Specularity and grain reflection in self-similar lines: a worked problem

PROBLEM

A family of ruthenium lines is treated as a model metal of rectangular cross-section. The width is w, the height is h = a w, and the spacing of the grain boundaries along the line is D = g w, with a = 3 and g = 1.2 at every width. Such a family is called self-similar. The material parameter below is assumed and the readings are made up, so the results belong to the model and are not properties of Ru.

Premises

1. The electrons form a degenerate gas with a spherical Fermi surface and Fermi speed v. They obey the Boltzmann equation with a relaxation time, linearised in a uniform field E along the line axis z. All current flows inside the rectangle w × h. The unit vector n is the direction of motion, and μ = n_z.

2. Bulk scattering gives an isotropic mean free path λ(T) and a bulk resistivity ρ₀(T) = 1/σ₀. The product K = ρ₀λ has the assumed value 500 Ω·nm² at every temperature.

3. Each wall reflects a fraction p of the electrons specularly, at any angle of incidence, and re-emits the rest in the equilibrium distribution. The specularity p lies between 0 and 1.

4. The grain boundaries are planes normal to z. They add the relaxation rate vR/[(1 − R)D|μ|]. This Mayadas–Shatzkes form is taken as the definition of the grain reflection coefficient R, with 0 ≤ R < 1.

5. p and R depend on neither w nor T. ρ₀ and λ do not depend on w.

6. h ≥ w, and the expansion is in η = λ/w ≪ 1 at fixed p, R, a and g.

Data

Resistivities are in Ω·nm. The made-up readings have independent errors, each with standard uncertainty u = 0.1 Ω·nm.

w (nm) | ρ at T₁ = 300 K | ρ at T₂ = 400 K
100 | 85.5 | 115.5
150 | 83.7 | 113.6
250 | 82.2 | 112.3
500 | 81.1 | 111.0

Tasks

(a) Expand the conductivity to second order in η. Show that to first order ρ = ρ₀ + KS/w, and find S.

(b) Fit the readings with the first-order law. Find ρ₀, λ and S.

(c) Show that with this law no further widths or temperatures separate p from R. Find the pairs (p, R) that the readings allow.

(d) Find the resistance at T₁ of a line of the family with w = 120 nm and length L = 0.1 mm. How much of it is due to the walls, and how much to the grain boundaries?

(e) A second family has a′ = 1 and the same g, K, p and R. Its made-up slope of ρ against 1/w is B′ = 630 Ω·nm², with an independent standard uncertainty of 12 Ω·nm². Find p and R.

(f) Does the second-order term separate p from R with the eight readings of the first family, at the stated uncertainty?

SOLUTION

(a) The size-effect law

Abbreviate

q = 1 − p,  r = R/(1 − R),  α = λr/D = ηr/g.

The bulk rate v/λ and the grain-boundary rate add. The free path in direction n is therefore

Λ = λ/(1 + α/|μ|) = γλ,  with γ = |μ|/(|μ| + α).  (1)

Let f₀(ε) be the Fermi function and −e the electron charge. The deviation f₁ from equilibrium obeys

v n·∇f₁ + v f₁/Λ = eEvμ ∂f₀/∂ε.

Put f₁ = eEμ(∂f₀/∂ε)ℓ. The length ℓ depends on position and direction and satisfies

n·∇ℓ + ℓ/Λ = 1.  (2)

The walls are parallel to z, so a specular reflection leaves μ and Λ unchanged. Diffusely emitted electrons carry f₁ = 0. The wall condition is then ℓ(outgoing) = p ℓ(incoming). Integrate (2) backwards along the specularly reflected path:

ℓ = ∫₀^∞ exp(−s/Λ) p^N(s) ds.  (3)

Here N(s) counts the wall hits within the path length s, and the factor p^N is 1 before the first hit.

The current density is proportional to ⟨μ²ℓ⟩, where ⟨…⟩ is the average over all directions. In the bulk ℓ = λ and ⟨μ²⟩ = 1/3. With ℓ_av the mean of ℓ over the cross-section,

σ/σ₀ = ⟨3μ² ℓ_av⟩/λ.  (4)

Mean over the cross-section. Take x along the width and y along the height. Fix n and spread the starting point uniformly over the rectangle. The x and y motions reflect independently. For s ≤ w the path meets at most one side wall, with probability s|n_x|/w. It meets at most one of the top and bottom walls, with probability s|n_y|/h. Each hit replaces a factor 1 by p = 1 − q, so

mean of p^N = (1 − qs|n_x|/w)(1 − qs|n_y|/h).

Paths with s > w enter (3) with a weight of order exp(−w/Λ), which is at most exp(−1/η) because Λ ≤ λ. Using the product for all s thus changes no power of η. With ∫₀^∞ sᵏ exp(−s/Λ) ds = k! Λᵏ⁺¹,

ℓ_av = Λ − qΛ²(|n_x|/w + |n_y|/h) + 2q²Λ³|n_x n_y|/(wh).

Insert this in (4), with Λ = γλ and h = a w:

σ/σ₀ = ⟨3μ²[γ − qηγ²(|n_x| + |n_y|/a) + 2q²η²γ³|n_x n_y|/a]⟩.  (5)

First term of (5). It contains the grain boundaries and no walls. Polynomial division gives μ³/(μ + α) = μ² − αμ + α² − α³/(μ + α), so

⟨3μ²γ⟩ = 3∫₀¹ μ³ dμ/(μ + α) = 1 − (3/2)α + 3α² − 3α³ ln(1 + 1/α).  (6)

Second and third terms. From (1),

μ²γ² = μ² − 2α|μ| + α²(3μ² + 2α|μ|)/(|μ| + α)².

The last piece lies between 0 and 3α². After multiplication by η it is of third order. Likewise μ²γ³ differs from μ² by at most 3α|μ|, so γ³ may be set to 1 in the term that carries η².

Three angular averages remain. Use μ = cos θ, n_x = sin θ cos φ and n_y = sin θ sin φ. In each line the factors are the normalisation, the θ integral and the φ integral:

⟨3μ²|n_x|⟩ = [3/(4π)] × (π/8) × 4 = 3/8,
⟨3|μ||n_x|⟩ = [3/(4π)] × (2/3) × 4 = 2/π,
⟨3μ²|n_x n_y|⟩ = [3/(4π)] × (4/15) × 2 = 2/(5π).

By symmetry the first two also hold with n_y in place of n_x. Collect the terms:

σ/σ₀ = 1 − (3/2)α + 3α² − qη(1 + 1/a)(3/8 − 4α/π) + 4q²η²/(5πa) + O(η³ ln(1/η)).  (7)

First order. Since α = ηr/g, both linear terms of (7) are proportional to η, and σ/σ₀ = 1 − Sη to this order. Invert, and use ρ₀η = K/w:

ρ = ρ₀ + KS/w,  (8)

S = (3/8)(1 − p)(1 + 1/a) + (3/2)R/[g(1 − R)].  (9)

Units: K/w is in Ω·nm²/nm = Ω·nm, and S is a pure number. Split S into a surface part and a grain part:

S = S_s + S_g,  S_s = A_s q,  S_g = A_g r,

A_s = (3/8)(1 + 1/a) = 1/2,  A_g = (3/2)/g = 5/4,

where the fractions are the values for the first family.

(b) Fit

Put ξ = 1/w. Law (8) is a straight line in ξ, with intercept ρ₀(T) and slope B = KS. Let ξ_m be the mean of the four ξ_i. Then

ξ_m = 0.00567 nm⁻¹,
V = Σ(ξ_i − ξ_m)² = 3.60 × 10⁻⁵ nm⁻².

The least-squares slope at one temperature is Σ(ξ_i − ξ_m)ρ_i/V:

B₁ = (0.01983 Ω)/(3.60 × 10⁻⁵ nm⁻²) = 551 Ω·nm²,
B₂ = (0.01993 Ω)/(3.60 × 10⁻⁵ nm⁻²) = 554 Ω·nm².

Each has the standard uncertainty u/√V = 17 Ω·nm². They agree within it, consistent with premises 2 and 5, which require a common slope. The widths and weights are the same at both temperatures, so the common slope is the mean:

B = (B₁ + B₂)/2 = 552 Ω·nm²,
u_B = (u/√V)/√2 = 12 Ω·nm².

Each intercept is the mean reading at that temperature minus Bξ_m, and λ = K/ρ₀:

at T₁: ρ₀ = 80.0 Ω·nm, λ₁ = 6.25 nm,
at T₂: ρ₀ = 110.0 Ω·nm, λ₂ = 4.55 nm.

The sum of the squared residuals divided by u² is χ² = 2.4, for 8 readings and 3 fitted parameters. The largest expansion parameter is η = 0.063, at the smallest width and T₁. Finally

S = B/K = (552 Ω·nm²)/(500 Ω·nm²) = 1.105,
u_S = u_B/K = 0.024.

The readings fix the product KS. The value of S rests on the assumed K.

(c) The degeneracy

In (8), p and R enter through the single number S. The replacement

q → q + δ,  r → r − (A_s/A_g)δ = r − (2/5)δ  (10)

leaves S unchanged for any δ that keeps q and r in their ranges. It contains neither w nor T. It therefore leaves every predicted resistivity unchanged, at the widths in the table and at any others, and χ² is constant along it.

The sensitivities say the same. From (8) and (9),

∂ρ/∂p = −A_s K/w,  ∂ρ/∂R = A_g K/[w(1 − R)²].

Their ratio is

(∂ρ/∂p)/(∂ρ/∂R) = −(g/4)(1 + 1/a)(1 − R)².  (11)

The ratio is the same for every reading. The p and R columns of the Jacobian of the fit are thus proportional, and the normal matrix is singular for any number of readings. Further readings reduce u_S and give no information along (10).

More widths. The walls contribute in proportion to 1/w + 1/h and the boundaries in proportion to 1/D. Self-similarity makes both proportional to 1/w, so a change of width scales both by one factor.

More temperatures. With K constant, a change of T moves the intercept of (8) and leaves the slope alone. It supplies the same S again. A temperature-dependent K would not help either: K cancels in (11), and the slope K(T)S still contains p and R through S alone.

Allowed pairs. Solve (9) for R at a chosen p:

r = [S − A_s(1 − p)]/A_g,  R = r/(1 + r).  (12)

With S = 1.105:

p | S_s | S_g | r | R
0 | 0.500 | 0.605 | 0.484 | 0.326
1/4 | 0.375 | 0.730 | 0.584 | 0.369
1/2 | 0.250 | 0.855 | 0.684 | 0.406
3/4 | 0.125 | 0.980 | 0.784 | 0.439
1 | 0 | 1.105 | 0.884 | 0.469

All five rows give the same straight lines and the same χ². Three consequences follow.

• Since S > A_s, r is positive for every p from 0 to 1. The readings exclude no value of p.

• R is confined to the interval from 0.326 to 0.469. This interval comes from the limits on p and does not shrink as u_S goes to zero.

• The surface share S_s/S lies between 0 and A_s/S = 0.45. At the fitted S the grain part is the larger one for every allowed pair.

Over all allowed pairs and all readings, α is at most 0.046.

(d) Resistance of one line

At w = 120 nm the cross-section is a w² = 43200 nm². At T₁, (8) gives

ρ = 80.0 Ω·nm + (552 Ω·nm²)/(120 nm) = 84.6 Ω·nm.

The resistance is

ρL/(a w²) = (84.6 Ω·nm)(1.00 × 10⁵ nm)/(43200 nm²) = 196 Ω.

This value is the same for all allowed pairs. A first-order prediction within the family needs ρ₀ and B, and no separate p or R.

The size effect contributes KSL/(a w³) = 10.7 Ω. Its division into KS_sL/(a w³) and KS_gL/(a w³) depends on the pair:

p = 0: walls 4.8 Ω, boundaries 5.8 Ω,
p = 1: no wall part, boundaries 10.7 Ω.

Making the walls fully specular at unchanged R would therefore save anything from 0 to 4.8 Ω. The readings of this family do not determine the saving.

(e) A second family

Two families with common p and R give two equations that are linear in q and r:

S = A_s q + A_g r,  S′ = A_s′q + A_g′r.

Their determinant is

A_s A_g′ − A_s′A_g = [9/(16gg′)] [g(1 + 1/a) − g′(1 + 1/a′)].  (13)

Now g(1 + 1/a) = D(1/w + 1/h), which is the grain spacing times half the ratio of perimeter to area. The two families separate p from R if and only if they differ in this number. A change of shape need not suffice: a′ = 1 with g′ = 0.80 would reproduce the first family's value, 1.6, and the determinant would vanish.

Here g′ = g and g′(1 + 1/a′) = 2.4, so the determinant is not zero. The coefficients are A_s′ = 3/4 and A_g′ = 5/4. The second slope gives

S′ = B′/K = 1.260,  u_S′ = 0.024.

Subtract the two equations to remove r, then substitute back:

q = (S′ − S)/(A_s′ − A_s) = 4(S′ − S) = 0.621,
r = (S − A_s q)/A_g = (4/5)(3S − 2S′) = 0.635.

The errors of S and S′ are independent. Linear propagation, with dR/dr = 1/(1 + r)², gives

u_p = 4√(u_S² + u_S′²),
u_R = (4/5)√(9u_S² + 4u_S′²)/(1 + r)².

The result is

p = 0.38 ± 0.13,  R = 0.388 ± 0.026.

This pair lies on the curve (12). The factor 4 in u_p is 1/(A_s′ − A_s), so a larger contrast in 1/a reduces u_p at given u_S and u_S′. The uncertainties are those at fixed K. Both q and r scale as 1/K with the assumed value.

Each family alone allows a whole curve of pairs (p, R), and the two curves cross only at p = 0.38, R = 0.388. They are drawn from (12), for the first family with a = 3 and S = 1.105 and for the second with a′ = 1 and S′ = 1.260, both at g = 1.2 and the assumed K. Both slopes dR/dp are much less than 1, so a small error in S or S′ moves the crossing much further in p than in R.

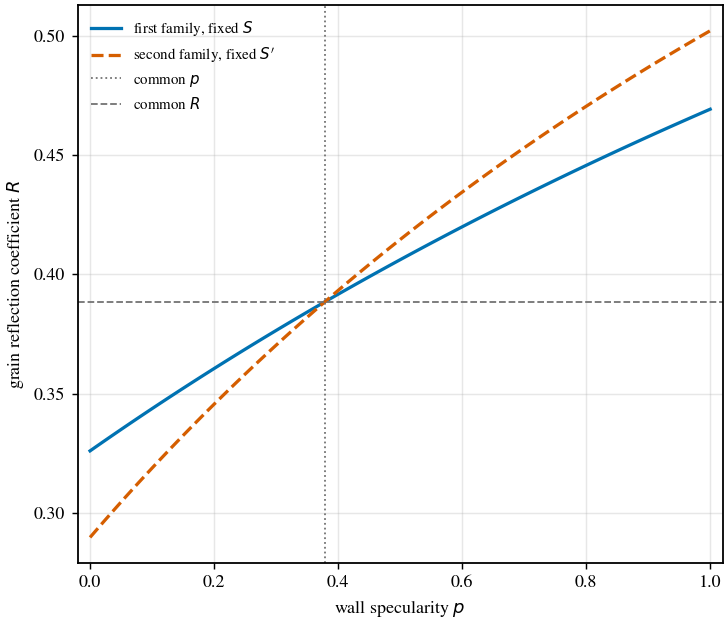

(f) The second-order term

Return to the first family. In (7) substitute

α = (2/3)S_g η,  q(1 + 1/a) = (8/3)S_s.

Then σ/σ₀ = 1 − Sη + Cη², with

C = (4/3)S_g² + [64/(9π)]S_s S_g + 256a S_s²/[45π(1 + a)²].

Inversion gives ρ/ρ₀ = 1 + Sη + (S² − C)η². Truncated after this order, and with S₂ = S² − C,

ρ = ρ₀ + KS/w + KλS₂/w²,  (14)

S₂ = −S_g²/3 + c₁S_s S_g + c₂S_s²,

c₁ = 2 − 64/(9π) = −0.264,
c₂ = 1 − 256a/[45π(1 + a)²] = 0.660.

Move along the curve (12), on which S is fixed and dS_g = −dS_s:

dS₂/dS_s = (2/3 + c₁)S_g + (2c₂ − c₁)S_s.

Both brackets are positive, so S₂ rises monotonically with S_s. The two numbers S and S₂ together would fix p and R. The degeneracy is thus a property of the linearised law. The ends of the curve give the extreme values:

p = 0: S₂ = -0.036,
p = 1: S₂ = -0.407.

They differ by ΔS₂ = 0.370. At the smallest width and T₁ this amounts to Kλ₁ΔS₂/w² = 0.12 Ω·nm.

Part of this difference is absorbed when the intercepts and the slope are fitted. To find the rest, decompose ξ² over the four widths:

ξ_i² = (mean of ξ²) + κ(ξ_i − ξ_m) + d_i,

κ = Σ(ξ_i − ξ_m)ξ_i²/V = 0.0121 nm⁻¹,
Σd_i² = 1.96 × 10⁻¹⁰ nm⁻⁴.

By construction Σd_i = 0 and Σd_i(ξ_i − ξ_m) = 0. In the term KλS₂ξ² of (14), the constant part goes into the intercept at each temperature. The linear part adds KS₂κλ_m to the common slope, where λ_m = (λ₁ + λ₂)/2 = 5.40 nm.

A straight-line fit to readings that obey (14) therefore returns S + S₂κλ_m in place of S. The shift is −0.0024 for p = 0 and −0.027 for p = 1, compared with u_S = 0.024. This is the second-order error of the S found in (b).

Now take noise-free readings that obey (14) with the S₂ of one end. Fit them with the S₂ of the other end, holding λ₁ and λ₂ fixed and leaving the two intercepts and the common slope free. At width i and temperature j the residual is, up to a common sign,

KΔS₂[λ_j d_i + (λ_j − λ_m)κ(ξ_i − ξ_m)].

Square, sum over the 8 readings and divide by u². The cross term vanishes, leaving

χ² = (KΔS₂/u)² [(λ₁² + λ₂²)Σd_i² + (λ₁ − λ₂)²κ²V/2].  (15)

Units: (K/u)² is in nm² and the square bracket is in nm⁻². The first term measures the curvature of ρ against 1/w. The second measures the change of the apparent slope with temperature. Numerically,

χ² = 0.040 + 0.026 = 0.066.

This is below 1. Fully diffuse and fully specular walls, each with its own R from (12), give sets of readings that differ after the fit by less than one standard uncertainty. Since (15) scales as 1/u², reaching χ² = 1 would take u = 0.026 Ω·nm. At the stated u = 0.1 Ω·nm these eight readings determine S and leave p undetermined, even with the second-order term included.